Dear colleague,

The rule that gives a weakly bound electron the Gaussian exponent a ≈ 0.27 κ², where κ is the decay constant of its orbital, contains an assumption about shape. The Gaussian is fitted to the bare exponential exp(−κr), and the power of r that multiplies this exponential in the asymptotic law is left out. For your H⁻ ion, with a binding energy of 0.754 eV, that power is 1/r. Restoring it raises the exponent by 129 percent in first order and by a factor of 8.48 when all orders are kept. For a nodeless s orbital that has this tail and is bound by an effective charge that decreases strictly to zero, the exponent lies between the uncorrected and the fully corrected value. I derive these three statements in turn.

I use atomic units: lengths in bohr, energies in hartree (1 hartree = 27.211 eV) and Gaussian exponents in bohr⁻². The outer electron occupies a nodeless s orbital φ(r), taken positive, with binding energy E > 0 in a local spherical potential −z(r)/r. The effective charge z(r) is finite at the nucleus and approaches Q + 1 exponentially fast. Here Q is the net charge of the whole system, so Q + 1 is the charge that the electron leaves behind. With u = rφ, κ = √(2E) and primes for derivatives with respect to r, the radial equation is

u″ = [κ² − 2z(r)/r] u.   (1)

The closed-shell Hartree–Fock equation of a two-electron atom with nuclear charge Z has this form. Acting on the occupied orbital, exchange cancels half of the Coulomb potential of the two electrons and leaves the potential of one. With the normalisation ∫u² dr = 1, the shell theorem then gives

z(r) = Z − 1 + ∫ u(t)² (1 − r/t) dt,   t from r to ∞.   (2)

The integral dies away with the tail of u², and Z − 1 equals Q + 1. In this case E = −ε, where ε is the eigenvalue of the highest occupied orbital, and the density amplitude, the square root of the density, is proportional to φ. I take your value of E as given and do not solve (1) and (2) for it. To describe the self-consistent Hartree–Fock orbital, put its own −ε in place of E in the formulas below.

The tail follows from (1) with z replaced by Q + 1. The trial function u = r^ν exp(−κr) has

u″/u = κ² − 2κν/r + ν(ν − 1)/r².   (3)

The constant term agrees with (1), and the 1/r term agrees if ν = (Q + 1)/κ. Multiplying u by 1 − ν(ν − 1)/(2κr), a factor that tends to 1, cancels the remaining 1/r² term. The orbital and the density amplitude therefore decay as

fₚ(r) = r^p exp(−κr),   p = (Q + 1)/κ − 1.   (4)

Two values of p leave no 1/r² term in (3). The first is p = 0, which requires κ = Q + 1 and is the case of a hydrogen-like 1s orbital. The second is p = −1, which holds for a singly charged anion whatever its binding energy, because Q + 1 = 0. Your ion is of the second kind, with E = 0.0277 hartree, κ = 0.235 bohr⁻¹ and a decay length 1/κ of 4.25 bohr.

To turn a tail into an exponent I need a criterion. By the matching exponent I mean the value of a for which one s Gaussian, exp(−ar²), has the largest overlap with a target function, both being normalised and the overlap being taken over all space. As the target I take fₚ at all radii; it is normalisable for p > −3/2. With the scaled radius x = κr and the scaled exponent c = a/κ², define

Jₙ(c) = ∫ xⁿ exp(−x − cx²) dx,

where this and all later integrals over x run from 0 to ∞. The overlap is

S = Jₚ₊₂/√(AB),   A = Γ(2p + 3)/2^(2p + 3),   B = √π/[4 (2c)^(3/2)],   (5)

in which A and B are the integrals of x² times the square of the target and of the Gaussian. The decay constant has dropped out of (5). The best c is thus a function of p alone, and

a = c(p) κ² = 2c(p) E.   (6)

Let ⟨…⟩ denote an average over x with a weight proportional to the product of x², the target and the Gaussian. For the target fₚ this weight is x^(p + 2) exp(−x − cx²). The overlap depends on c through the factor c^(3/4) and through the Gaussian under the integral, so for any positive target

d ln S/dc = 3/(4c) − ⟨x²⟩.   (7)

Integration by parts supplies the relations

(n + 1) Jₙ = Jₙ₊₁ + 2c Jₙ₊₂   for n > −1,   and   J₀ + 2c J₁ = 1.   (8)

For n = p + 2 the first of them reads p + 3 = ⟨x⟩ + 2c⟨x²⟩. Eliminating ⟨x²⟩ turns the right side of (7) into [⟨x⟩ − p − 3/2]/(2c), and the overlap is stationary when

⟨x⟩ = p + 3/2.   (9)

This condition has one solution, and the solution is a maximum. To see it, write Cov(v, w) = ⟨vw⟩ − ⟨v⟩⟨w⟩ for two functions of x. The covariance is half the average of [v(x) − v(y)][w(x) − w(y)] over two independent points x and y, so it is positive if both functions increase and negative if one increases and the other decreases. Differentiating the weight gives ∂⟨x⟩/∂c = −Cov(x, x²), which is negative. Hence ⟨x⟩ falls steadily from p + 3 at c = 0 towards zero at large c and passes p + 3/2 once. The overlap rises before that point and falls after it.

The assumption enters here, when p is set to zero in (9). The condition then reads J₃ = (3/2) J₂. The relations (8) give in succession 2J₁ = (1 + 3c) J₂, then (1 + 3c) J₀ = (1 + 7c) J₁, and finally

J₀(c) = (1 + 7c)/(1 + 9c + 6c²).   (10)

Completing the square in the integral gives the left side in terms of the complementary error function:

J₀(c) = √(π/(4c)) exp(1/(4c)) erfc(1/(2√c)).   (11)

The root of (10) is c₀ = 0.27095, and the overlap there is 0.9784. This is the coefficient of the rule, a = c₀κ² = 2c₀E. The factor κ² came from the scaling of lengths and holds for every p, while the number c₀ came from p = 0.

Now let p differ from zero, so that c must move to keep (9) satisfied. Differentiating the weight with respect to p multiplies it by ln x, which gives ∂⟨x⟩/∂p = Cov(x, ln x). The total derivative of (9) is therefore

Cov(x, ln x) − Cov(x, x²) dc/dp = 1.   (12)

For the first correction I need the two covariances at p = 0 and c = c₀. There ⟨x⟩ = 3/2 by (9), and ⟨x²⟩ = 3/(4c₀) because (7) vanishes. The relation (8) with n = 3 reads 4⟨x⟩ = ⟨x²⟩ + 2c₀⟨x³⟩, so that ⟨x³⟩ = 3/c₀ − 3/(8c₀²). Subtracting ⟨x⟩⟨x²⟩ = 9/(8c₀) leaves

Cov(x, x²) = 3(5c₀ − 1)/(8c₀²) = 1.812.

The other covariance, which I call L, takes one numerical integration:

L = (1/J₂) ∫ x² (x − 3/2) ln x exp(−x − c₀x²) dx = 0.3677.

Inserting both in (12) gives the first correction,

c(p) = c₀ [1 − σp + O(p²)],   σ = 8c₀(1 − L)/[3(5c₀ − 1)] = 1.288.   (13)

In terms of the charge and the binding energy, the exponent to this order is

a ≈ 2c₀E [1 + σ (1 − (Q + 1)/√(2E))].   (14)

Since σ is positive, a small negative power calls for a tighter Gaussian than the rule gives, and a small positive power for a more diffuse one.

The correction also decides whether the exponent is proportional to the binding energy. At fixed Q, equation (4) gives dp/d ln E = −(p + 1)/2, and (6) then gives

d ln a/d ln E = 1 − [(p + 1)/2] d ln c/dp.   (15)

For a neutral system at the point p = 0 this logarithmic slope is 1 + σ/2 = 1.64, so a change of E at fixed charge changes a more than in proportion. For a singly charged anion p + 1 is zero and the slope is 1 at every binding energy. With the target (4), dropping the assumption for H⁻ thus preserves the proportionality to E and changes the coefficient.

For your ion the uncorrected rule gives a = 0.0150 bohr⁻². Setting p = −1 in (13) multiplies this by 1 + σ, which gives c = 0.620 and a = 0.0344 bohr⁻². The first correction, 0.0193 bohr⁻², is larger than the term that it corrects. I therefore solve (9) at p = −1 without expanding.

The condition is now J₂ = J₁/2. The first relation of (8) with n = 0 turns it into J₀ = (1 + c) J₁, and the second relation then gives

J₀(c) = (1 + c)/(1 + 3c).   (16)

With (11) on the left, the root is c₋₁ = 2.296. This is 8.48 times c₀, and for your binding energy it gives a = 0.127 bohr⁻². The first-order term accounts for 17 percent of the full shift. By (5), the Gaussian of the uncorrected rule has an overlap of 0.627 with the target exp(−κr)/r, and the corrected Gaussian has an overlap of 0.845.

The size of the factor can be traced to the mean radius R of the target. Averaging r with the density r² fₚ² gives R = (p + 3/2)/κ, so (9) states that ⟨x⟩ = κR at the maximum. Combining this with ⟨x²⟩ = 3/(4c) gives

a = G(p)/R²,   G(p) = (3/4) ⟨x⟩²/⟨x²⟩ = c(p) (p + 3/2)².   (17)

The two solutions found above have G(0) = 0.610 and G(−1) = 0.574. Their mean radii are 3/(2κ) = 6.37 bohr for the bare exponential and 1/(2κ) = 2.12 bohr for the anion form. At the same decay constant, the power 1/r reduces the mean radius to one third. That raises the exponent by a factor of 9, and the change in G multiplies the result by 0.942. For general p the same separation reads

c(p)/c₀ = [G(p)/G(0)] (1 + 2p/3)⁻².   (18)

Equation (18) also shows why the first order falls short. The last factor has the expansion Σ (n + 1)(−2p/3)ⁿ, summed from n = 0, which converges for |p| < 3/2. At p = −1 it is 1 + 4/3 + 4/3 + 32/27 + … = 9, with a second-order term as large as the first-order one. You can keep this factor whole and expand G alone. Comparison of (18) with (13) gives G(p)/G(0) = 1 + (4/3 − σ)p to first order, and at p = −1 the estimate becomes c ≈ 9c₀(σ − 1/3) = 2.33. It uses no quantity beyond those calculated at p = 0, and it differs from c₋₁ by 1.4 percent.

The full solution of (9) climbs ever more steeply as p falls, and the first-order result (13) follows it only near p = 0, reaching 0.620 instead of 2.30 at the power of your ion. The estimate that expands G alone stays close to the full solution over the whole range shown. All three curves give c = a/κ² for the target fₚ on a logarithmic scale, and none depends on κ at a given p.

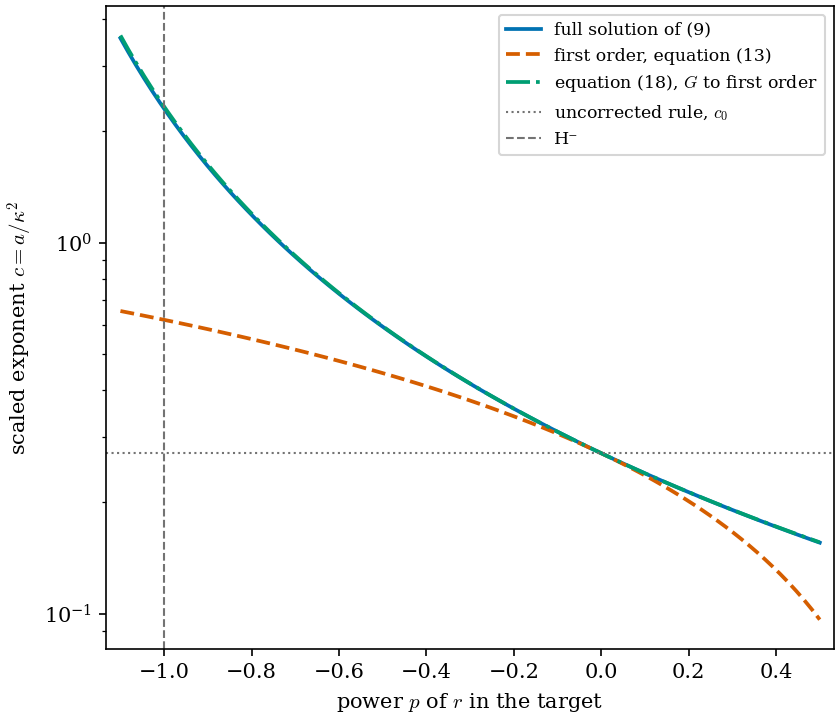

So far I have used the tail (4) as the target at all radii. The function exp(−κr)/r diverges at the nucleus, and the fraction of its norm inside a radius r is 1 − exp(−2κr), which for your ion is 38 percent inside 1 bohr. The fit therefore draws on the interior, for which (4) was not derived. To find what the correction means for an orbital that is finite at the nucleus, I now take as the target a nodeless solution φ of (1) itself. The added premise is that z(r) is positive and decreases strictly to zero. The Hartree–Fock charge (2) meets this premise for Z = 1: the integral is positive, and its derivative with respect to r is minus the integral of u(t)²/t from r to ∞.

I compare φ with the two targets already solved, through the ratios φ/f₋₁ = u exp(κr) and φ/f₀ = φ exp(κr). Differentiating and using (1) for u″ gives

[exp(−2κr) (φ/f₋₁)′]′ = −2zφ exp(−κr),   (19)

[r² exp(−2κr) (φ/f₀)′]′ = 2(κ − z) u exp(−κr).   (20)

The bracket on the left of (19) equals exp(−κr)(u′ + κu) and vanishes at infinity. The right side is negative, so the bracket decreases towards zero and is positive at every finite radius. Hence φ/f₋₁ increases with r.

The bracket on the left of (20) equals exp(−κr)(ru′ − u + κru) and vanishes both at the nucleus and at infinity. Its derivative must therefore change sign. Because κ − z increases with r, it does so once, from negative to positive. The bracket thus falls from zero and then climbs back to zero, and it is negative in between. Hence φ/f₀ decreases with r.

Multiplying the target by a positive function m(x) changes ⟨x²⟩ by Cov(x², m)/⟨m⟩. The change is positive for increasing m and negative for decreasing m. At any given c, the value of ⟨x²⟩ for the target φ is consequently larger than for f₋₁ and smaller than for f₀. By (7), the slope d ln S/dc for φ then lies below the slope for f₋₁ and above the slope for f₀. For c ≤ c₀ the slope for f₀ is positive or zero, so the overlap with φ is still rising. For c ≥ c₋₁ the slope for f₋₁ is negative or zero, so the overlap with φ is already falling. The best Gaussian for φ lies in between:

c₀κ² < a < c₋₁κ².   (21)

For every such screening function the correction to the rule is positive, and the factor 8.48 is an upper bound on the ratio of the best exponent to that of the rule. The coefficients in (21) contain neither the screening function nor the binding energy, so the bounds also apply to the Hartree–Fock orbital of H⁻ with κ² = −2ε.

To obtain a definite value inside these bounds I assume a model screening function of the Hulthén form,

z(r) = Zδr/[exp(δr) − 1],   Z = 1.

It starts from the full nuclear charge and decreases strictly to zero, as the premise requires. Substitution in (1) shows that

u = exp(−κr) − exp(−(κ + δ)r)

is a solution when 2κ + δ = 2Z. Your binding energy then fixes the screening constant at δ = 1.53 bohr⁻¹. The orbital u/r is nodeless and finite at the nucleus, and it has the tail exp(−κr)/r. With b = (κ + δ)/κ = 7.50, the vanishing of (7) becomes

∫ x [exp(−x) − exp(−bx)] exp(−cx²) (4cx² − 3) dx = 0.   (22)

Its numerical solution is c = 1.42, or a = 0.0786 bohr⁻². For this model the best exponent is 5.23 times that of the rule, which exceeds the first-order estimate and respects the upper bound. The overlap with the model orbital rises from 0.742 for the Gaussian of the rule to 0.935 for the best one. These values belong to the assumed screening function.

Here are the four results for E = 0.754 eV, each with the radius 1/√a at which the Gaussian has fallen to 1/e of its central value.

Bare exponential, equation (10): c = 0.271, a = 0.0150 bohr⁻², radius 8.16 bohr.

First order in the power, equation (13): c = 0.620, a = 0.0344 bohr⁻², radius 5.40 bohr.

Assumed screening model, equation (22): c = 1.42, a = 0.0786 bohr⁻², radius 3.57 bohr.

Power 1/r kept at all radii, equation (16): c = 2.30, a = 0.127 bohr⁻², radius 2.80 bohr.

All four refer to a single s Gaussian chosen for the largest overlap over all space. Under that criterion, and for a nodeless s orbital bound by an effective charge that decreases strictly to zero, the rule a = c₀κ² gives you a lower bound on the exponent, and the fit that keeps the power 1/r gives you an upper bound. Both bounds are proportional to the binding energy, and for your H⁻ ion they are 0.0150 and 0.127 bohr⁻².